Delay-optimal width ratio of a complementary oxide inverter chain

Result

Let b = Wp/Wn be the ratio of p-channel to n-channel width and r = μn/μp the ratio of mobilities. For equal channel lengths, gate capacitances per area and overdrives, the same current law for both types apart from mobility, and a load proportional to total gate width, the average of the falling and rising delays is

t(b) = (A/μn)(1 + b)(1 + r/b),

where A does not depend on b or on the mobilities. Its minimum lies at

b* = √r, with t* = A(1/√μn + 1/√μp)².

The choice b = r equalises the two delays but does not minimise their average when r ≠ 1.

Model values

The model chain has InGaZnO n channels with an assumed mobility of 15 cm²/(V s) and SnO p channels with an assumed mobility of 2 cm²/(V s). Then r = 7.50 and b* = 2.74. Choosing b = r instead multiplies the average delay by 1.22.

The falling and rising delays are compared with their average as the width ratio b varies, with r fixed at 7.50 and all delays divided by t*. The two delays are equal at b = r, but the average is lowest at the smaller ratio b*, where the rise is still slower than the fall.

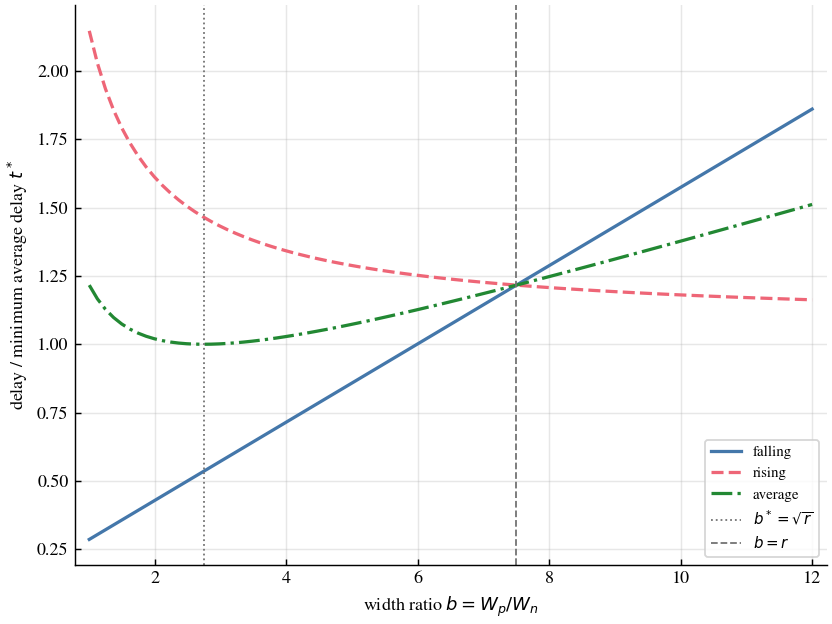

Premises and proof

All stages are identical. The input of a stage is an ideal step, the switched-off transistor carries no current, and delay is the time in which the output moves from its starting rail to half the supply voltage V. The conducting transistor has current

I = (μCW/L) g(u),

where C is gate capacitance per area, L channel length, W width and u the magnitude of the drain-source voltage. The positive function g is assumed to be the same for both types, whose overdrives are equal in magnitude. The load is kCL(Wn + Wp), with k constant.

During either transition u falls from V to V/2. With J = ∫ du/g(u) taken from V/2 to V, dividing the load charge by the current gives

t_fall = kL²J(Wn + Wp)/(μn Wn) = (kL²J/μn)(1 + b),
t_rise = kL²J(Wn + Wp)/(μp Wp) = (kL²J/μn)(1 + b)r/b.

Their average is t(b), with A = kL²J/2. Expanding the product and completing a square gives

(1 + b)(1 + r/b) = (1 + √r)² + (√b − √(r/b))².

The last square is zero at b = √r and positive at every other b > 0. This proves the minimum. Dividing (1 + √r)² by μn gives the stated t*. At b = r the product is 2(1 + r), so the penalty factor is 2(1 + r)/(1 + √r)².

Question of response

Each change below starts from the original chain, and the width ratio is then optimised again. How do b* and t* respond?

1. The p-channel mobility doubles.
2. The n-channel mobility doubles.
3. Both mobilities double.
4. Each output gains a width-independent load equal to w times the n-gate contribution kCLWn, with an assumed w = 1. Wn is held fixed.

Prediction by reasoning

Change 1. A better p channel needs less width, and a smaller width also lightens the load. Thus b* falls. As r halves, the square root makes b* fall by the factor √2, not 2. In t* the p term shrinks while the n term stays, so the delay falls by less than half.

Change 2. The n channel now pulls down faster, so the slower pull-up deserves more width: b* rises by √2. The delay falls, but by less than in change 1, because r > 1 makes 1/√μn the smaller term in t*.

Change 3. The ratio r is unchanged, so b* stays put. Both delays halve, and so does t*.

Change 4. Extra p width now raises the total load by a smaller fraction, while it strengthens the pull-up as before. Thus b* rises. The delay rises too, since the load is larger at every b.

Calculation

For changes 1 to 3, insert the new mobilities in b* and t*. For change 4 the product becomes

(1 + w + b)(1 + r/b) = (1 + w)(1 + b′)(1 + r′/b′),

with b′ = b/(1 + w) and r′ = r/(1 + w). This is the original form, so b′ = √r′ at the minimum. Hence

b* = √(r(1 + w)),

and the minimum product is (√(1 + w) + √r)². Dividing it by (1 + √r)² gives the delay factor.

New optimum, and new t* divided by original t*:

Change 1: b* = 1.94; delay factor 0.617
Change 2: b* = 3.87; delay factor 0.849
Change 3: b* = 2.74; delay factor 0.500
Change 4: b* = 3.87; delay factor 1.23

The signs agree with the predictions. If the layout keeps its original width ratio after change 1, its average delay is 1.03 times the newly optimised value.